# Logarithmic growth of immersion gold on electroless palladium

**Student:** Immersion gold is supposed to limit itself. So give me the final thickness and I'll go.

**Lecturer:** The model we are about to build has no final thickness. It has a rate that falls as $1/t$, and a moment at which the palladium layer is pierced and the premises end. We get there in seven problems.

First the conventions. Gold thickness $h$ means the volume of deposited gold divided by the projected pad area, so it is a mean. The exposed fraction $\theta$ is the share of the projected area where palladium still touches the bath. Time starts at immersion, with $h=0$ and $\theta=1$.

## Problem 1: How much palladium is still exposed?

**Lecturer:** Gold arrives as patches, each with footprint $a$ and volume $V$. Each patch lands at a random place on a pad of area $A$, independently of what is already there. To remove edges, join opposite sides of the pad. Find $\theta$ as a function of $h$ for a pad much larger than a patch.

### Solution

**Lecturer:** Pick one point of the pad. A given patch misses it with probability $1-a/A$. At mean thickness $h$ the number of patches is $N=hA/V$, so the point is still bare with probability

$$\left(1-\frac{a}{A}\right)^{hA/V}\;\longrightarrow\; e^{-ha/V}\qquad (A\to\infty).$$

Define $h_0=V/a$, the thickness of a single patch. The expected exposed fraction is

$$\theta(h)=e^{-h/h_0}.$$

**Student:** That is an expectation. My pad has one actual fraction, not an average over pads.

**Lecturer:** Then look at the variance. Take two points farther apart than the diameter of a patch. No patch covers both, so a given patch misses both with probability $1-2a/A$, and after $N$ patches both are bare with probability tending to $e^{-2h/h_0}$. That is the product of the two single probabilities, so such pairs have no correlation in the limit. Pairs closer than a patch diameter make up a share of all pairs that falls as $1/A$. The variance of the exposed fraction therefore tends to zero, and the actual fraction tends to $e^{-h/h_0}$.

**Student:** Why should gold land on gold at all? The reaction needs palladium.

**Lecturer:** It needs electrons from palladium. The metal conducts, so an electron released at a bare spot can reduce a gold ion somewhere else. Landing with equal probability everywhere is the premise here, and it is what produces the exponential.

## Problem 2: What sets the rate?

**Lecturer:** Let palladium dissolve as Pd(II) and gold deposit from Au(I):

$$\mathrm{Pd}\to\mathrm{Pd^{2+}}+2e^-,\qquad \mathrm{Au^+}+e^-\to\mathrm{Au}.$$

Ligands are left out of the notation. There is no other source or sink of electrons. Exposed palladium recedes straight down at a constant speed $u_0$, and the side walls of a hole do not dissolve. The volumes per atom are $\Omega_{\rm Pd}$ and $\Omega_{\rm Au}$. Find $dh/dt$ and the initial rate $v_0$.

### Solution

**Lecturer:** Per unit pad area and time, $\theta u_0/\Omega_{\rm Pd}$ palladium atoms leave. Each releases two electrons, and each electron deposits one gold atom. Multiplying the gold atoms by their volume gives

$$\frac{dh}{dt}=\frac{2\,\Omega_{\rm Au}}{\Omega_{\rm Pd}}\,u_0\,\theta .$$

At $t=0$ we have $\theta=1$, so

$$v_0=\frac{2\,\Omega_{\rm Au}}{\Omega_{\rm Pd}}\,u_0,\qquad \frac{dh}{dt}=v_0\,\theta .$$

For later use, write $u_0=\kappa v_0$ with

$$\kappa=\frac{\Omega_{\rm Pd}}{2\,\Omega_{\rm Au}} .$$

**Student:** You assumed a constant $u_0$. When little palladium is left exposed, a large gold area draws electrons from it. Couldn't each bare spot dissolve faster?

**Lecturer:** In a model where the gold area controls the current, it would, and $dh/dt$ would no longer be proportional to $\theta$. Constant $u_0$ says that the dissolution step at the bare spot sets the current. It is a separate premise from the exponential in Problem 1. Problem 3 derives the growth law from both.

## Problem 3: The growth law

**Lecturer:** Combine the two results and find $h(t)$, the exposed fraction and the rate.

### Solution

**Lecturer:** The equation is

$$\frac{dh}{dt}=v_0\,e^{-h/h_0},\qquad h(0)=0 .$$

Separate the variables and integrate from the start:

$$\int_0^h e^{h'/h_0}\,dh'=v_0t\quad\Rightarrow\quad h_0\left(e^{h/h_0}-1\right)=v_0t .$$

Solving for $h$,

$$\boxed{\,h(t)=h_0\ln\!\left(1+\frac{v_0t}{h_0}\right)}$$

With the time scale $\tau=h_0/v_0$, the other two quantities follow:

$$\theta(t)=\frac{1}{1+t/\tau},\qquad \frac{dh}{dt}=\frac{v_0}{1+t/\tau}=\frac{h_0}{t+\tau}.$$

**Student:** A logarithm grows without bound. That is not self-limitation, that is slowness.

**Lecturer:** It limits its rate and not its thickness. To see what a real ceiling would take, change one premise. Let each patch of thickness $h_0$ land on bare palladium alone, without overlap. Then the covered share is $h/h_0$ and $\theta=1-h/h_0$. The rate equation becomes $dh/dt=v_0(1-h/h_0)$, with solution

$$h(t)=h_0\left(1-e^{-t/\tau}\right).$$

This one has a ceiling at $h_0$.

**Student:** So the ceiling disappears because gold is wasted on gold?

**Lecturer:** Yes. With random landing, a share $1-\theta$ of the new gold falls on old gold. It adds thickness and closes nothing. Some palladium stays exposed at every finite time, and it keeps supplying electrons.

## Problem 4: Late times

**Lecturer:** Show that the rate decays as $1/t$. Find the factor by which the simple form $h_0/t$ overstates it. Then find what doubling $v_0$ does to the thickness at late times, with $h_0$ unchanged.

### Solution

**Lecturer:** From Problem 3,

$$t\,\frac{dh}{dt}=\frac{h_0\,t}{t+\tau}\;\longrightarrow\;h_0\qquad(t\to\infty),$$

so the rate tends to $h_0/t$. The ratio of the simple form to the full rate is

$$\frac{h_0/t}{h_0/(t+\tau)}=1+\frac{\tau}{t}.$$

The simple form is too high by the relative amount $\tau/t$.

For the doubled initial rate, the gain in thickness is

$$h_0\ln\frac{1+2t/\tau}{1+t/\tau}\;\longrightarrow\;h_0\ln 2 .$$

**Student:** Hold on. The late rate $h_0/t$ does not contain $v_0$. How can a faster bath still be ahead?

**Lecturer:** It gained its lead early. Once both baths are late, they grow at the same rate and the lead stays at $h_0\ln2$.

**Student:** And if I just wait longer?

**Lecturer:** Write the law as $t+\tau=\tau e^{h/h_0}$. Each further $h_0$ of gold multiplies $t+\tau$ by $e$. Waiting pays by factors of time, not by minutes.

## Problem 5: The holes under the gold

**Student:** Fine, then I wait. The palladium loss is logarithmic too, so it costs me little.

**Lecturer:** The mean loss is logarithmic. Find the depth of a spot that has never been covered, the distribution of depths over the pad, and the mean depth. Then let the palladium have thickness $L$, and find the gold thickness at the moment the first spots are pierced.

### Solution

**Lecturer:** A spot that is still bare at time $t$ has dissolved since the start at speed $u_0$, so its depth is

$$d_{\max}(t)=u_0t .$$

This is linear in time. A spot covered at an earlier time $s$ stopped at depth $u_0s$. Hence the share of the pad deeper than $d$, for $d<u_0t$, is the share still bare at time $d/u_0$:

$$P(\text{depth}>d)=\theta(d/u_0)=\frac{1}{1+d/(u_0\tau)} .$$

The mean of a non-negative quantity is the integral of this probability:

$$\bar d(t)=\int_0^{u_0t}\frac{dx}{1+x/(u_0\tau)}=u_0\tau\ln\!\left(1+\frac{t}{\tau}\right)=\kappa h(t).$$

The last step uses $u_0\tau=\kappa h_0$. It agrees with the charge balance, which ties the lost palladium volume to the deposited gold volume by the same factor $\kappa$.

Piercing happens when $u_0t_b=L$, so

$$t_b=\frac{L}{\kappa v_0}.$$

Put this into the growth law. The initial rate cancels:

$$h_b=h_0\ln\!\left(1+\frac{L}{\kappa h_0}\right).$$

**Student:** The first spots, you say. Which ones come next?

**Lecturer:** None come separately. All spots still bare at $t_b$ have the same depth $L$, so they go through together. Their share of the pad is $\theta(t_b)$. From then on the bath touches the metal below the palladium, the charge balance of Problem 2 no longer covers the pad, and our law stops there.

**Student:** So there is a final thickness after all.

**Lecturer:** There is a thickness at which the premises end. The growth law itself does not bend there. The palladium runs out underneath it.

## Problem 6: Two readings fix the two parameters

**Lecturer:** The gold thickness is $h_1$ at time $t_1$ and $h_2$ at a later time $t_2$. Show when these readings determine $h_0$ and $v_0$, and how.

### Solution

**Lecturer:** Let $x=v_0t_1/h_0$, $m=t_2/t_1>1$ and $r=h_2/h_1$. Dividing the two readings removes $h_0$:

$$g(x)=\frac{\ln(1+mx)}{\ln(1+x)}=r .$$

For $x\to0$, $g\to m$. For $x\to\infty$, the numerator exceeds the denominator by less than $\ln m$ while both grow without bound, so $g\to1$.

In between, $g$ falls steadily. To prove it, define $\varphi(y)=(1+y)\ln(1+y)/y$. Differentiation gives

$$g'(x)=\frac{mx\,[\varphi(x)-\varphi(mx)]}{(1+x)(1+mx)\ln^2(1+x)},\qquad \varphi'(y)=\frac{y-\ln(1+y)}{y^2}.$$

Since $\ln(1+y)<y$ for $y>0$, $\varphi$ increases. With $mx>x$ the bracket is negative, so $g'<0$.

Every ratio with $1<r<m$ therefore gives one positive root $x$, and then

$$h_0=\frac{h_1}{\ln(1+x)},\qquad v_0=\frac{x\,h_0}{t_1}.$$

**Student:** Two readings, two parameters. Of course it fits. That proves nothing about the law.

**Lecturer:** It proves little. A ratio outside the range from 1 to $m$ would contradict the law, and a ratio inside it is merely compatible. A third reading would be a test, because the curve has no parameter left to adjust.

## Problem 7: Immersion gold on electroless palladium

**Lecturer:** Now the pad. We model the electroless layer as pure palladium of thickness 200 nm on another metal. The exercise supplies two made-up gold readings: 25 nm after 300 s and 40 nm after 1200 s. For the volumes per atom we use assumed values, 0.017 nm³ for gold and 0.015 nm³ for palladium. Can the bath deliver 45 nm of gold before the palladium is pierced?

### Solution

**Lecturer:** Begin with the root. The time ratio is $m=$ 4 and the thickness ratio is $r=$ 1.60, which lies inside the permitted range. The root is $x=$ 7.67. It gives these model parameters:

| Quantity | Value |
|---|---|
| $h_0$ | 11.6 nm |
| $v_0$ | 0.296 nm/s |
| $\tau=h_0/v_0$ | 39.1 s |
| $\kappa$ | 0.441 |
| $u_0=\kappa v_0$ | 0.131 nm/s |

At the second reading the full rate is 0.00934 nm/s, and the late form $h_0/t$ gives 0.00965 nm/s. Their ratio is $1+\tau/t=$ 1.03.

Next, the holes. The palladium is pierced at

$$t_b=\frac{L}{\kappa v_0},$$

which is 1530 s. This is later than the second reading, so both readings belong to the time in which the premises hold. At $t_b$ the pad carries $h_b=$ 42.7 nm of gold, and a share of 2.49 % of its area is still bare. The mean palladium loss is $\kappa h_b=$ 18.9 nm, while the bare spots have lost all 200 nm.

Finally, the target. Inverting the growth law gives

$$t_T=\tau\left(e^{h_T/h_0}-1\right),$$

which is 1870 s for $h_T=$ 45 nm. This is later than $t_b$. The answer is no: in this model the palladium is pierced first.

Gold thickness $h$ is plotted here against time $t$ for $h_0=$ 11.6 nm and $v_0=$ 0.296 nm/s, together with the two readings, the target $h_T$ and the piercing time $t_b$ of the 200 nm palladium layer. The curve is still below the target at $t_b$ and meets it only on the continuation past $t_b$, where the premises no longer hold.

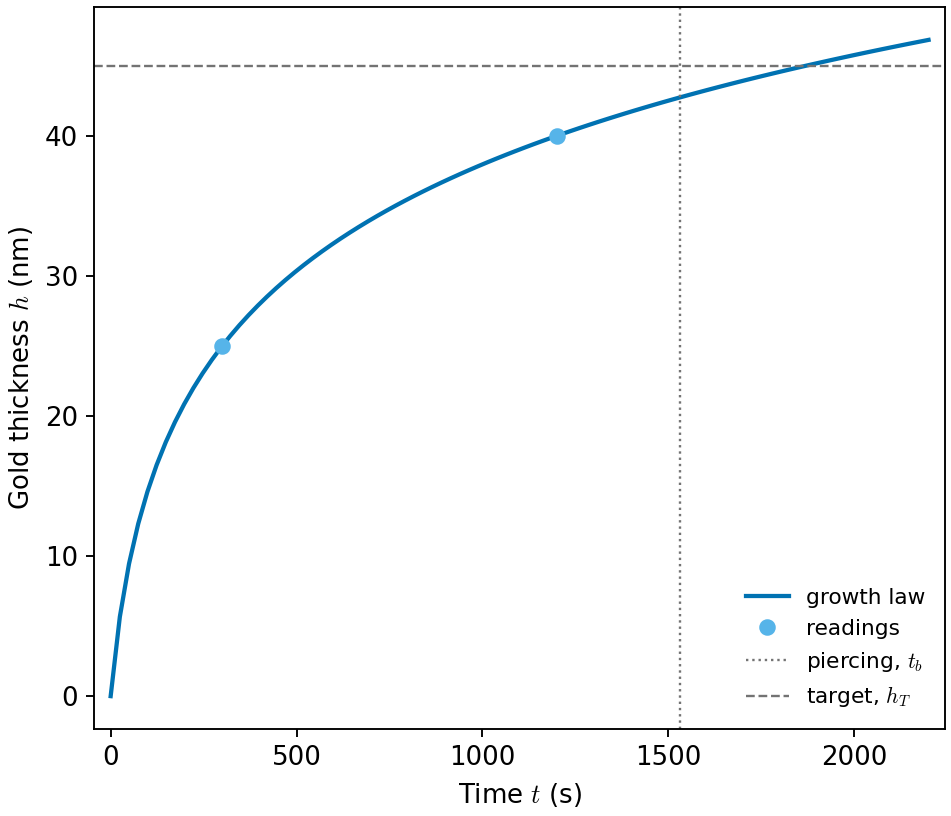

**Student:** You got that from assumed atomic volumes. Change them a little and the answer flips.

**Lecturer:** Let's check. The parameters $h_0$ and $v_0$ came from the readings, so the volumes enter through $\kappa$ alone. Suppose $\kappa$ were smaller by a factor $f>1$. With $q=L/(\kappa h_0)$, the thickness at piercing would rise by

$$h_0\ln\frac{1+fq}{1+q}<h_0\ln f .$$

For $f=$ 1.1 this bound is 1.10 nm. Added to $h_b$, it still falls short of the target.

**Student:** Then I run the bath twice as fast. I reach the target before the holes get through.

**Lecturer:** The holes run twice as fast too. If $v_0$ doubles at fixed $h_0$ and $\kappa$, piercing comes at 766 s instead of 1530 s, and the target time also halves. The thickness $h_b$ contains no $v_0$, so it stays at 42.7 nm.

**Student:** So what would help?

**Lecturer:** The formula for $h_b$ names the candidates: $L$, $h_0$ and $\kappa$. Keep the last two and solve for the palladium thickness that is pierced just as the target is reached:

$$L_T=\kappa h_0\left(e^{h_T/h_0}-1\right).$$

For our target this is 244 nm. A layer thicker than that carries 45 nm of gold before any spot is pierced.

**Student:** Exponential in the gold thickness. The logarithm sends me the bill in palladium.

**Lecturer:** It does. Each further $h_0$ of gold multiplies $L_T+\kappa h_0$ by $e$, just as it multiplies $t+\tau$.